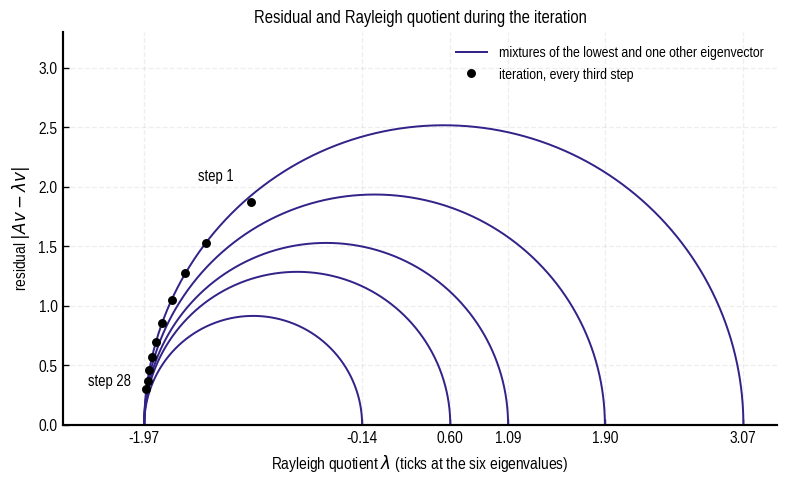

**Task.** A computer looks for an eigenvector of a symmetric 6 × 6 matrix $A$. At each step it replaces the unit vector $v$ by $(A-s)v$, rescaled to length 1. The fixed number $s$, the shift, is not marked in the figure. Find it from the black dots. Each dot shows $\lambda = v\cdot Av$ and the residual $|Av-\lambda v|$, which is zero for an exact eigenvector.

**Line of reasoning**

1. *What is still mixed in?* From the second dot on, the dots follow the outermost arc. So $v$ is almost purely a mixture of two eigenvectors, those with eigenvalues −1.97 and 3.07.

2. *How much of it?* Draw a straight line from the arc's right foot to a dot. Its steepness, height divided by horizontal distance, equals the ratio of the unwanted component to the wanted one.

3. *How fast does it shrink?* Do this for the fourth dot and the last. You should find about 0.218 and 0.060. Count the gaps between these dots, at three steps each: 18 steps. The factor per step is therefore
$$r=\left(\frac{0.060}{0.218}\right)^{1/18}\approx 0.931.$$

4. *Which shift does that?* One step multiplies each component by its eigenvalue minus $s$. Only the sizes matter here, so
$$\frac{|3.07-s|}{|-1.97-s|}=0.931.$$
This has two solutions, $s\approx 0.64$ and $s\approx 71$.

5. *Which solution is right?* With $s\approx 71$, the component belonging to −0.14 would shrink more slowly, by only about 0.975 per step. It would outlast the others, and the dots would drift to the innermost arc. They stay on the outermost one.

**Answer:** $s\approx 0.64$.

Now find this value on the horizontal axis: it lies just to the right of the outermost arc's crest. With the shift exactly below the crest, both eigenvalues would be equally far away, $r$ would be 1, and the dots would stop moving down that arc.